# Flooding holdup of a packed tower: limits and scaling

## 1. Model

Liquid runs down a packing of specific area $a$ (surface per bed volume) and void fraction $e$. Gas flows up. The fluxes $u_L$ and $u_g$ are volume flows per tower cross-section. The holdup $h$ is liquid volume per bed volume. The results hold under four premises.

1. The surface is vertical and fully wetted by a planar film of uniform thickness $\delta=h/a$. The gas–liquid area is $a$ at any holdup.
2. The film is steady, laminar and Newtonian, with constant density $\rho_L$ and viscosity $\mu_L$, and does not slip at the wall.
3. Gravity $g$ and the interfacial shear $\tau$ drive the film. The gas pressure gradient, buoyancy and surface tension are omitted from its force balance.
4. The shear acts upward and is set by the gas velocity relative to the packing, $u_g/(e-h)$. The gas density $\rho_G$ and friction factor $f$ are assumed constant:

$$\tau=\frac{f\rho_G}{2}\,\frac{u_g^2}{(e-h)^2}. \tag{1}$$

**Flooding** is defined as the largest $u_g$ at which a steady film exists for a given $u_L$. It carries the subscript $F$, and its gas flux is $u_F$.

Let $y$ be the distance from the wall and $v$ the downward velocity. Then $\mu_Lv''=-\rho_Lg$, with $v(0)=0$ and $\mu_Lv'(\delta)=-\tau$. Integration gives

$$v=\frac{\rho_Lg}{\mu_L}\left(\delta y-\frac{y^2}{2}\right)-\frac{\tau y}{\mu_L},$$

$$u_L=a\int_0^\delta v\,dy=\frac{\rho_Lg\,h^3}{3\mu_La^2}-\frac{\tau h^2}{2\mu_La}. \tag{2}$$

## 2. Dimensional analysis

The seven quantities $a,u_L,u_g,\rho_L,\rho_G,\mu_L,g$ contain three base dimensions. Buckingham's theorem leaves four groups:

$$\mathrm{Re}=\frac{\rho_Lu_L}{\mu_La},\qquad \mathrm{Fr}_L=\frac{au_L^2}{g},\qquad \mathrm{Fr}_G=\frac{au_g^2}{g},\qquad \frac{\rho_G}{\rho_L}.$$

With $e$ and $f$, the holdup could depend on six numbers. The film balance has no inertia, so $\mathrm{Fr}_L$ and $\mathrm{Re}$ enter as a ratio. The gas enters through $\tau$, so $f$, $\rho_G/\rho_L$ and $\mathrm{Fr}_G$ enter as a product. Scaling $h$ by $e$ absorbs the void fraction:

$$x=\frac he,\qquad \lambda=\frac{3\,\mathrm{Fr}_L}{e^3\,\mathrm{Re}}=\frac{3\mu_La^2u_L}{\rho_Lg\,e^3},\qquad G=\frac{3f\rho_Ga\,u_g^2}{4\rho_Lg\,e^3}. \tag{3}$$

Equations (1) and (2) become $\lambda=x^3-Gx^2/(1-x)^2$, or

$$G=(1-x)^2\left(x-\frac{\lambda}{x^2}\right). \tag{4}$$

Two control numbers remain: the liquid load $\lambda$ and the gas load $G$.

Without gas flow the **free film** has $x_0=\lambda^{1/3}$, that is $h_0=(3\mu_La^2u_L/\rho_Lg)^{1/3}$. It fills the voids at $\lambda=1$. Countercurrent flow therefore requires $0<\lambda<1$.

## 3. The flooding point

At fixed $\lambda$, $G$ vanishes at $x=x_0$ and at $x=1$ and is positive between them. Its slope is

$$\frac{\partial G}{\partial x}=\frac{1-x}{x^3}\left[2\lambda-x^3(3x-1)\right]. \tag{5}$$

The maximum lies where the bracket vanishes:

$$x_F^3(3x_F-1)=2\lambda\quad\Longleftrightarrow\quad \boxed{h_F^3\,(3h_F-e)=\frac{6\mu_La^2e\,u_L}{\rho_Lg}} \tag{6}$$

The function $x^3(3x-1)$ is negative for $0<x<1/3$ and rises monotonically from 0 to 2 between $x=1/3$ and $x=1$. Three consequences follow.

- There is one flooding point, and $e/3<h_F<e$.
- $h_F$ increases with $u_L$ and tends to $e/3$ as $u_L\to0$.
- $h_F$ is independent of $f$ and $\rho_G$, which are absent from (6).

Eliminating $\lambda$ between (4) and (6) gives $G_F=\tfrac32x_F(1-x_F)^3$. At $x_F=1/3$ this is $4/27$, which defines a gas velocity scale $u_0$:

$$\frac{u_F}{u_0}=\sqrt{\frac{81}{8}\,x_F(1-x_F)^3},\qquad u_0=\frac49\sqrt{\frac{\rho_Lg\,e^3}{f\rho_Ga}}. \tag{7}$$

Equations (6) and (7) give the flooding line with $x_F$ as parameter.

## 4. Small liquid load

By (3), small $\lambda$ means low liquid flux, low viscosity or coarse packing. Put $w=3x_F-1$ and $s=54\lambda$. Equation (6) becomes

$$w(1+w)^3=s.$$

Lagrange inversion gives

$$w=\sum_{n\ge1}\frac{(-1)^{n-1}}{n}\binom{4n-2}{n-1}s^n=s-3s^2+15s^3-\dots$$

Equation (7) reads $(u_F/u_0)^2=(1+w)(1-w/2)^3$. Substituting the series,

$$h_F=\frac e3\left[1+s-3s^2+O(s^3)\right],\qquad u_F=u_0\left[1-\frac s4+\frac{11}{32}s^2+O(s^3)\right]. \tag{8}$$

The leading excess holdup is linear in the liquid flux:

$$h_F-\frac e3\simeq\frac{54\,\mu_La^2u_L}{\rho_Lg\,e^2}.$$

The magnitude of the ratio of successive coefficients in the series for $w$ tends to $256/27$. The radius of convergence is thus $s=27/256$, that is $\lambda=1/512$ or $h_0=e/8$.

**Why the holdup stays finite.** Define the shear ratio $T=\tau/(\rho_Lg\delta)$. Equation (2) and the velocity profile give

$$T=\frac23\left(1-\frac{\lambda}{x^3}\right),\qquad v(\delta)=\frac{\rho_Lg\delta^2}{\mu_L}\left(\frac12-T\right). \tag{9}$$

The profile changes sign at $y=2(1-T)\delta$ when $T>1/2$. At flooding, (6) gives $T_F=1-x_F$, so $T_F\to2/3$ as $\lambda\to0$. The inner two thirds of the film then fall, the outer third rises, and the two flows cancel.

A film with zero net flow needs $\tau\propto h$. By (1), $u_g^2\propto h(e-h)^2$, which peaks at $h=e/3$. The free-film holdup meanwhile vanishes, and $h_F/h_0\simeq1/(3\lambda^{1/3})$ diverges.

## 5. Large liquid load

The upper end of the range is $\lambda\to1$. Put $\eta=1-\lambda$ and $z=1-x_F$. Equation (6) gives $\eta=\tfrac92z-\tfrac{15}{2}z^2+O(z^3)$. Invert this and insert it in (7):

$$h_F=e\left[1-\frac29\eta-\frac{20}{243}\eta^2+O(\eta^3)\right],\qquad u_F=\frac{u_0}{3}\,\eta^{3/2}\left[1+\frac49\eta+O(\eta^2)\right]. \tag{10}$$

The gas capacity vanishes with exponent $3/2$. The free film leaves a gas fraction $1-x_0\simeq\eta/3$ of the voids. Flooding sets in when shear has narrowed this gap to two thirds of that value.

## 6. Local exponents and crossovers

Logarithmic differentiation of (6) and (7) gives two exponents:

$$m=\frac{d\ln x_F}{d\ln\lambda}=\frac{3x_F-1}{3(4x_F-1)},\qquad \sigma=-\frac{d\ln(u_F/u_0)}{d\ln\lambda}=\frac{3x_F-1}{6(1-x_F)}. \tag{11}$$

Both increase with $x_F$. At small load $m\simeq s$ and $\sigma\simeq s/4$. At large load $m\to2/9$ and $\sigma\simeq3/(2\eta)$.

Dropping $e$ beside $3h_F$ in (6) would give $h_F\propto u_L^{1/4}$. This regime is not reached: $h_F<e$ keeps $m$ below $2/9$.

The definitions of $\lambda$ and $u_0$ give the exponent of each parameter with the others held fixed.

| Parameter | Exponent in $h_F$ | Exponent in $u_F$ | Limits as $\lambda\to0$ |
|---|---|---|---|
| $u_L$ or $\mu_L$ | $m$ | $-\sigma$ | $0$ and $0$ |
| $a$ | $2m$ | $-\tfrac12-2\sigma$ | $0$ and $-\tfrac12$ |
| $e$ | $1-3m$ | $\tfrac32+3\sigma$ | $1$ and $\tfrac32$ |
| $\rho_L$ or $g$ | $-m$ | $\tfrac12+\sigma$ | $0$ and $\tfrac12$ |
| $f$ or $\rho_G$ | $0$ | $-\tfrac12$ | $0$ and $-\tfrac12$ |

Four loads mark the passage from (8) to (10).

| $\lambda$ | Meaning | $x_F$ | $u_F/u_0$ |
|---|---|---|---|
| $1/512$ | radius of convergence of the series for $w$ | 0.361 | 0.977 |
| $1/54$ | $s=1$: linear term of $h_F$ equals the constant term | 0.460 | 0.856 |
| $1/32$ | $T_F=1/2$: film surface at rest at flooding | $1/2$ | 0.795 |
| $4/27$ | $\sigma=1/2$: gas capacity halved | $2/3$ | $1/2$ |

Below $\lambda=1/32$ the film surface moves upward at flooding. Above it the whole film still moves downward.

The plot below shows the flooding holdup $h_F/e$ from (6) and the free-film holdup $h_0/e=\lambda^{1/3}$, both of which depend on the liquid load $\lambda$ alone. At small load $h_0$ falls toward zero, while $h_F$ levels off at $e/3$. The flooding holdup passes $e/2$ at the marked load $\lambda=1/32$, and the two curves meet as $\lambda\to1$, where the liquid fills the voids.

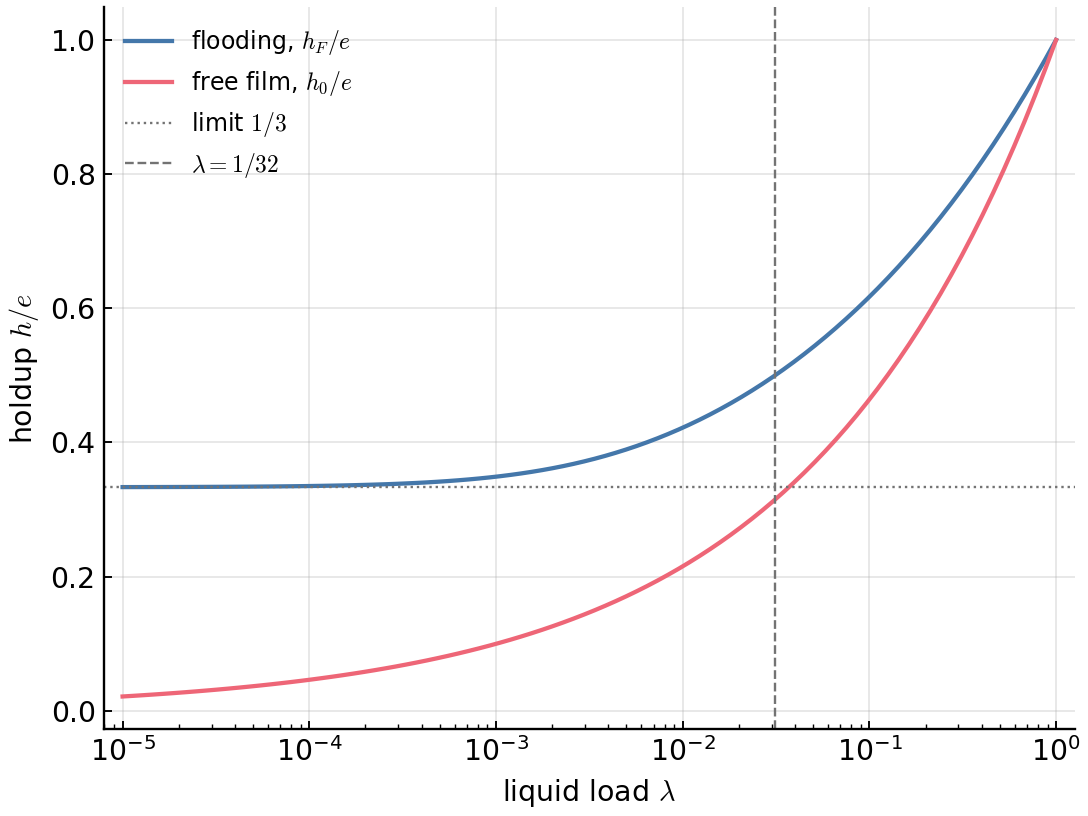

## 7. Regimes of the gas load

For $0<G<G_F$, equation (4) has two roots between $x_0$ and 1. The lower one joins the free film as $G\to0$ and is taken as the operating state.

**Weak gas flow.** By (5), the slope at $x_0$ is $3(1-x_0)^2$. Hence

$$h= h_0+\frac{f\rho_Ga\,u_g^2}{4\rho_Lg\,(e-h_0)^2}+O(u_g^4). \tag{12}$$

At small $\lambda$ the correction becomes comparable to $h_0$ when $G$ is of order $\lambda^{1/3}$.

**Stall.** Define this crossover by a film surface at rest, $T=1/2$. Equations (9) and (4) give its holdup and gas flux:

$$x_S=(4\lambda)^{1/3},\qquad \frac{u_S}{u_0}=\frac94\sqrt{x_S}\,(1-x_S). \tag{13}$$

There the bracket in (5) equals $3x_S^3(\tfrac12-x_S)$. Stall therefore lies on the operating branch, ahead of flooding, for $\lambda<1/32$. At small load $u_S/u_F\propto\lambda^{1/6}$.

**Shear-supported film.** Write (4) as $x=G/(1-x)^2+\lambda/x^2$. For $\lambda^{1/3}\ll G\ll1$, one iteration from $x=G$ gives

$$x\simeq G+2G^2+\frac{\lambda}{G^2}.$$

To leading order the holdup is proportional to $u_g^2$ and independent of the liquid flux.

**Near flooding.** At the maximum, $\partial^2G/\partial x^2=-3(1-x_F)(4x_F-1)/x_F$. A quadratic expansion gives, on the operating branch,

$$h\simeq h_F\left[1-(1-x_F)\sqrt{\frac{1-(u_g/u_F)^2}{4x_F-1}}\,\right]. \tag{14}$$

The holdup remains finite at flooding, while $dh/du_g$ diverges as $(u_F-u_g)^{-1/2}$.

## 8. Dependence of the limit on premise 3

Let the gas pressure gradient act on the film as well. For a gas without weight or acceleration, the pressure drop per height is $P=\tau a/(e-h)$. Replace $\rho_Lg$ by $\rho_Lg-P$ in (2).

The ratio of the new term to the shear term is $2x/[3(1-x)]$. It contains no fluid property and equals $1/3$ at $x=1/3$. Equation (4) becomes

$$G=\frac{3(1-x)^3}{3-x}\left(x-\frac{\lambda}{x^2}\right).$$

As $\lambda\to0$ the maximum satisfies $x^2-4x+1=0$, so $x_F\to2-\sqrt3$ and $G_F\to6(2-\sqrt3)^3$. The limiting holdup becomes 0.268 $e$ and the limiting gas flux 0.883 $u_0$. The groups $\lambda$ and $G$ are unchanged, but the value $e/3$ belongs to premise 3. The numbers below use premises 1 to 4.

## 9. Numbers for an HF scrubber

Take structured packing with $a$ = 250 m²/m³, a liquid flux $u_L$ = 5 mm/s and $g$ = 9.81 m/s². The following model parameters are assumed:

- packing: $e$ = 0.97 and $f$ = 0.5;
- scrubbing liquor: $\rho_L$ = 1000 kg/m³ and $\mu_L$ = 0.001 Pa s;
- exhaust gas: $\rho_G$ = 1.2 kg/m³.

HF uptake is taken to change neither the fluxes nor these properties. The results are those of this model tower.

**Regime.** The liquid load is $\lambda$ = 1.05 × 10⁻⁴, so $s$ = 0.00565, inside the radius of convergence. The exponents (11) are $m$ = 0.00544 and $\sigma$ = 0.00139.

**Holdup.** The free film has $h_0$ = 0.0457 and a thickness of 0.183 mm. The root of (6) is $h_F$ = 0.32513, a film of 1.30 mm. The limit $e/3$ is 0.32333, and the first correction in (8) raises it to 0.32516. The flooding holdup exceeds $e/3$ by 0.56 %.

**Gas capacity.** Equation (7) gives $u_0$ = 3.434 m/s and $u_F$ = 3.429 m/s. Quadrupling the liquid flux lowers $u_F$ by 0.41 %. Doubling $a$ gives the same $\lambda$ but also reduces $u_0$, and lowers $u_F$ by 30 %.

**Distance to the crossovers.** Each entry is the value that one parameter must take, with the others unchanged, for the model to reach the stated load.

| $\lambda$ | $u_L$ (m/s) | $\mu_L$ (Pa s) | $a$ (m²/m³) |
|---|---|---|---|
| $1/512$ | 0.0933 | 0.0187 | 1080 |
| $1/54$ | 0.884 | 0.177 | 3320 |
| $1/32$ | 1.49 | 0.298 | 4320 |
| $4/27$ | 7.07 | 1.41 | 9400 |

The nearest crossover needs 18.7 times the given liquid flux.

**Approach to flooding.** By (13), the film surface stalls at $u_S$ = 1.96 m/s, or 0.57 of $u_F$, with a holdup of 0.0726. The table compares the operating root of (4) with its two asymptotes.

| $u_g/u_F$ | $h$ from (4) | Weak-gas law (12) | Square-root law (14) |
|---|---|---|---|
| 0.2 | 0.0479 | 0.0478 | – |
| 0.5 | 0.0642 | 0.0589 | – |
| 0.7 | 0.0968 | 0.0715 | 0.0607 |
| 0.9 | 0.177 | – | 0.164 |
| 0.99 | 0.274 | – | 0.273 |

More than half of the rise from $h_0$ to $h_F$ occurs in the last tenth of the gas range.

**Tower size.** An exhaust flow of 1 m³/s at 0.7 of the flooding flux needs a diameter of 0.728 m. This operating point lies above stall. A bed 2 m high then holds 0.0807 m³ of fluoride-bearing liquor. At flooding the same bed holds 0.271 m³, which is 3.4 times as much.